Reciprocity and correlation of two coupled telegraph traps

Two traps, A and B, lie in the gate oxide of a small transistor and exchange electrons with its channel. Each has an occupancy, n_A or n_B, equal to 0 when the trap is empty and to 1 when it holds one more electron. A configuration is labelled by the two occupancies with A first, so p10 is the probability that A is filled and B is empty. The four configurations are taken to give four distinguishable levels of the drain current, so that a record of the current is a record of both occupancies.

The following premises are used. The gate voltage is fixed. Spins, lattice and screening charge equilibrate between one transition and the next, so each configuration has a free energy, F00, F10, F01 or F11, and the transitions form a Markov process with constant, nonzero rates. Each transition moves one electron between the channel and one trap. Except in Problems 5 and 7(d), the system is in thermal equilibrium: the channel is a single reservoir of temperature T and chemical potential μ, undisturbed by the reading of the current. Boltzmann's constant is k and the elementary charge is q.

Problem 1. Joint occupancies

Express the four free energies through two trap levels and one interaction energy U. Find the equilibrium probabilities and the ratio Q = p11 p00/(p10 p01).

Solution. Define the level of each trap, measured from μ with the other trap empty, and the interaction energy by

E_A = F10 − F00 − μ,
E_B = F01 − F00 − μ,
U = F11 − F10 − F01 + F00.

The grand potential of a configuration is its free energy minus μ(n_A + n_B). Measured from that of configuration 00, it is

G = E_A n_A + E_B n_B + U n_A n_B,   (1)

as substitution of the four pairs of occupancies confirms. Filling B costs E_B when A is empty and E_B + U when A is filled. Filling A costs E_A or E_A + U in the same way. One and the same U appears in both statements because G11 does not depend on the order in which the traps were filled. Positive U means repulsion.

Introduce the abbreviations

u = U/kT,  w = exp(−u),  x = exp(−E_A/kT),  y = exp(−E_B/kT).

In the grand canonical ensemble each configuration has the weight exp(−G/kT). With Z = 1 + x + y + wxy,

p00 = 1/Z,  p10 = x/Z,  p01 = y/Z,  p11 = wxy/Z.   (2)

The factors x, y and Z cancel from the required ratio:

Q = p11 p00/(p10 p01) = exp(−U/kT).   (3)

The fractions of time spent at the four current levels therefore determine U = −kT ln Q without knowledge of either trap level.

Problem 2. Sign of the correlation

The mean occupancies are f_A = p10 + p11 and f_B = p01 + p11. Find the covariance C = ⟨n_A n_B⟩ − f_A f_B. Relate it to the response of each mean occupancy to the level of the other trap.

Solution. The product n_A n_B equals 1 in configuration 11 and vanishes in the other three, so its mean is p11. Multiply this term by the sum of the four probabilities, which is 1:

C = p11(p00 + p10 + p01 + p11) − (p10 + p11)(p01 + p11).

The terms p11 p10, p11 p01 and p11² cancel, leaving

C = p11 p00 − p10 p01 = p10 p01 (Q − 1).   (4)

Equation (4) holds for any distribution with nonzero probabilities. With the equilibrium values (2) it becomes

C = xy(w − 1)/Z².   (5)

Since x, y and Z are positive, C has the sign of w − 1. Repulsion, U > 0, gives w < 1 and negatively correlated occupancies. Attraction gives positive correlation. At U = 0 the sum Z factorises into (1 + x)(1 + y), and the occupancies are independent.

For the response, write f_A = x(1 + wy)/Z. At fixed T, U and E_A, the derivative with respect to E_B is −(y/kT) ∂/∂y, and

y ∂f_A/∂y = xy[wZ − (1 + wy)(1 + wx)]/Z² = xy(w − 1)/Z².

The result is symmetric in x and y, so

∂f_A/∂E_B = ∂f_B/∂E_A = −C/kT.

For repelling traps, raising the level of either one increases the mean occupancy of the other, with the same slope in both directions.

Problem 3. Strength of the correlation

Find the correlation coefficient ρ, defined as C divided by the product of the standard deviations of n_A and n_B. For a given U, which trap levels make its magnitude largest?

Solution. An occupancy equals its own square, so its variance is f(1 − f). Equation (2) gives

f_A(1 − f_A) = x(1 + y)(1 + wy)/Z²,
f_B(1 − f_B) = y(1 + x)(1 + wx)/Z².

Dividing (5) by the square root of their product,

ρ = (w − 1) √(xy) / √[(1 + x)(1 + wx)(1 + y)(1 + wy)].

Measure the levels from −U/2 by means of

a = (E_A + U/2)/kT,  b = (E_B + U/2)/kT.

Then x = exp(u/2 − a), and

(1 + x)(1 + wx)/x = 1 + w + 1/x + wx = 2√w [cosh(u/2) + cosh a].

The same relation connects y with b. Since w − 1 = −2√w sinh(u/2), the factors 2√w cancel:

ρ = −sinh(u/2) / √{[cosh(u/2) + cosh a][cosh(u/2) + cosh b]}.   (6)

The denominator is smallest at a = b = 0. The identity sinh(u/2)/[cosh(u/2) + 1] = tanh(u/4) then gives

|ρ| ≤ tanh(|u|/4),   (7)

with equality at E_A = E_B = −U/2. At that point x = y = exp(u/2) and wxy = 1, so

p00 = p11 = 1/{2[1 + exp(u/2)]},  p10 = p01 = 1/2 − p00,

and each trap is filled half the time. If either level moves far from this point, its hyperbolic cosine grows without bound and ρ tends to zero, while Q keeps the value (3). A small correlation coefficient thus does not imply a small interaction energy.

The plot below shows ρ from (6) against a for b = 0, ±2 and ±4, with U = 30 meV and T = 300 K, so that u = 1.16. The correlation is strongest at a = 0 on every curve, but only the curve for b = 0 reaches the bound (7), at ρ = −0.282. It fades as either level moves away from −U/2, although Q = 0.313 at every point of all three curves.

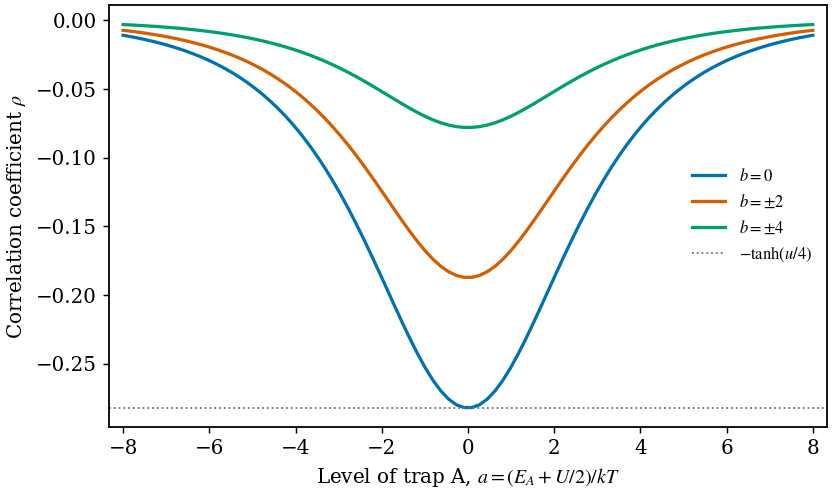

Problem 4. Reciprocity of the time constants

Let 1/tc(B|n) be the capture rate of the empty trap B, and 1/te(B|n) the emission rate of the filled trap B, when A has occupancy n. Define tc(A|n) and te(A|n) likewise, with n the occupancy of B.

(a) Show how these time constants follow from a long record.
(b) Find the shift of ln(tc/te) of each trap caused by charging the other.
(c) Does equilibrium fix the separate changes of tc and te?

Solution. (a) The configuration with A in state n and B empty has two exits: capture by B, at the rate λ1 = 1/tc(B|n), and a transition of A, at some rate λ2. It survives for a time t with probability exp[−(λ1 + λ2)t]. The mean duration of a visit is therefore 1/(λ1 + λ2), and the fraction of visits that end with capture by B is λ1/(λ1 + λ2). The quotient of these two quantities is 1/λ1. Hence tc(B|n) is the total time spent in the configuration divided by the number of captures by B that start from it. It is longer than the mean duration of a visit, because transitions of A also end visits. The other seven time constants follow in the same way.

(b) In equilibrium the principle of detailed balance requires each transition to occur as often as its reverse. For trap B,

p00/tc(B|0) = p01/te(B|0),
p10/tc(B|1) = p11/te(B|1).

Thus tc/te of B equals p00/p01 = 1/y when A is empty and p10/p11 = 1/(wy) when A is filled. The same argument applies to A with x in place of y. Taking logarithms,

ln[tc(B|n)/te(B|n)] = (E_B + nU)/kT,
ln[tc(A|n)/te(A|n)] = (E_A + nU)/kT.   (8)

Define the shifts

Δ_A = ln[tc(A|1)/te(A|1)] − ln[tc(A|0)/te(A|0)],
Δ_B = ln[tc(B|1)/te(B|1)] − ln[tc(B|0)/te(B|0)].

The levels cancel from these differences, and (8) gives the reciprocity relation

Δ_A = Δ_B = U/kT = −ln Q.   (9)

Charging A shifts ln(tc/te) of B by the same amount as charging B shifts that of A. The derivation places no condition on the two levels or on how fast either trap switches.

(c) For u ≠ 0, define θ_B by tc(B|1) = tc(B|0) exp(θ_B u). Equation (9) then requires

te(B|1) = te(B|0) exp[−(1 − θ_B)u].

Multiplying tc(B|1) and te(B|1) by a common factor changes θ_B and preserves detailed balance. Equilibrium therefore leaves θ_B free, and likewise the corresponding θ_A. One trap may respond mainly by capturing more slowly and the other mainly by emitting faster, with equal total shifts.

Problem 5. Unequal shifts

Drop the premise of equilibrium and let the eight time constants be arbitrary positive numbers. Show that the stationary state obeys detailed balance if and only if Δ_A = Δ_B. What can be said of Q when the shifts differ?

Solution. The configurations form the loop 00 → 10 → 11 → 01 → 00. The net probability currents along its four steps are

J1 = p00/tc(A|0) − p10/te(A|0),
J2 = p10/tc(B|1) − p11/te(B|1),
J3 = p11/te(A|1) − p01/tc(A|1),
J4 = p01/te(B|0) − p00/tc(B|0).   (10)

Conservation of probability gives dp10/dt = J1 − J2, dp11/dt = J2 − J3, dp01/dt = J3 − J4 and dp00/dt = J4 − J1. In the stationary state all four currents therefore have a common value J, the net number of circuits of the loop per unit time.

Let g1, g2, g3 and g4 be the ratios of the first term to the second in the four lines of (10). All four exceed 1 if J > 0, equal 1 if J = 0, and lie below 1 if J < 0. Multiplying them in pairs and using the definitions of the shifts,

g1 g3 = Q exp(Δ_A),  g2 g4 = exp(−Δ_B)/Q.   (11)

The product of all four is exp(Δ_A − Δ_B), so J has the sign of Δ_A − Δ_B and vanishes when the shifts are equal. Since J = 0 is detailed balance, the equivalence is proved. Within the four-state Markov model, unequal shifts imply that the system is out of equilibrium.

For Δ_A > Δ_B both products in (11) exceed 1, which gives

exp(−Δ_A) < Q < exp(−Δ_B).   (12)

For Δ_A < Δ_B both inequalities reverse. In either case −ln Q lies between the two shifts. If both shifts are positive, then Q < 1, and by (4) the occupancies are negatively correlated out of equilibrium as well.

Problem 6. An electrostatic model for U

Model the oxide as a dielectric half-space of relative permittivity κ, bounded by a grounded conducting plane that represents the channel. The traps are point charges a distance r apart, both at a distance d from the plane. Assume that the non-electrostatic contributions to the free energy are additive over the two traps. Find U, and solve the result for d.

Solution. Let the traps carry charges q_A and q_B, each of which falls by q on capture. By the method of images, each charge induces the field of an opposite charge at its mirror position. A trap lies at a distance 2d from its own image and √(r² + 4d²) from the image of the other trap. With ε0 the vacuum permittivity, the electrostatic energy, apart from the self-energies of the isolated charges, is

W = −(q_A² + q_B²)/(16πκε0 d) + [q_A q_B/(4πκε0)] [1/r − 1/√(r² + 4d²)].

Terms that depend on a single occupancy cancel from the combination F11 − F10 − F01 + F00. The same combination of the product q_A q_B equals q², whatever the charges of the empty traps. Therefore

U = U0 [1 − 1/√(1 + 4d²/r²)],  U0 = q²/(4πκε0 r).   (13)

The model gives 0 < U < U0: the traps repel, and the conducting plane reduces the repulsion. For an interaction energy in this range, inversion gives

d = (r/2) √[(1 − U/U0)⁻² − 1].   (14)

Problem 7. Two traps in SiO2

Two electron traps in SiO2 are 5 nm apart and have U = 30 meV. The temperature is 300 K.

(a) Represent the oxide by the model of Problem 6 with an assumed κ = 4. What distance from the channel reproduces U?

(b) Find the shift of ln(tc/te), the ratio Q and the strongest possible correlation.

(c) Suppose that a record gives the following readings:

tc(A|0) = 2 ms,  te(A|0) = 8 ms,  tc(A|1) = 5 ms,
tc(B|0) = 20 ms,  te(B|0) = 10 ms,  te(B|1) = 5 ms.

Predict the two missing time constants, the joint occupancies and ρ.

(d) Keep the four time constants of A from part (c), but suppose that B has the time constants tc(B|0) and te(B|0) whatever the state of A. Can this describe equilibrium?

Solution. (a) Without the conducting plane the interaction would be U0 = 72.0 meV, which exceeds the given U. Equation (14) yields d = 3.48 nm. This distance belongs to the model with the assumed permittivity. The remaining parts use the given U and do not depend on κ or d.

(b) Here kT = 25.9 meV, so (9) gives

Δ_A = Δ_B = 1.16.

Charging either trap multiplies tc/te of the other by exp(u) = 3.19. By (3),

p11 p00/(p10 p01) = 0.313.

The correlation is negative, and by (7) it is strongest when both levels lie 15 meV below μ. There p00 = p11 = 0.179 and p10 = p01 = 0.321, compared with 1/4 each for independent, half-filled traps, and ρ = −0.282.

(c) The readings with the other trap empty give x = te(A|0)/tc(A|0) = 4 and y = te(B|0)/tc(B|0) = 0.500, corresponding to E_A = −35.8 meV and E_B = 17.9 meV. From (8),

te(A|1) = wx tc(A|1) = 6.27 ms,
tc(B|1) = te(B|1)/(wy) = 31.9 ms.

The capture times carry the fractions θ_A = 0.790 and θ_B = 0.403 of the shift. Trap A thus responds mainly through slower capture and trap B mainly through faster emission, although their total shifts are equal.

With Z = 6.13, equation (2) gives

p00 = 0.163,  p10 = 0.653,  p01 = 0.0816,  p11 = 0.102.

The mean occupancies are f_A = 0.755 and f_B = 0.184. Independent traps with these means would both be filled with probability 0.139, which exceeds p11. The covariance is C = −0.0366. With a = −0.806 and b = 1.27, equation (6) gives ρ = −0.220, smaller in magnitude than the bound of part (b).

(d) Now Δ_A = 1.16 and Δ_B = 0. Reciprocity is violated, so these time constants cannot describe equilibrium. Setting the four currents (10) equal and normalising the probabilities gives J = 5.98 s⁻¹ in the direction 00 → 10 → 11 → 01 → 00, and Q = 0.420, between 0.313 and 1 as (12) requires. A one-way shift of ln(tc/te) thus entails a steady circulation around the loop. In equilibrium the circulation vanishes, each trap shifts ln(tc/te) of the other by 1.16, and Q = 0.313.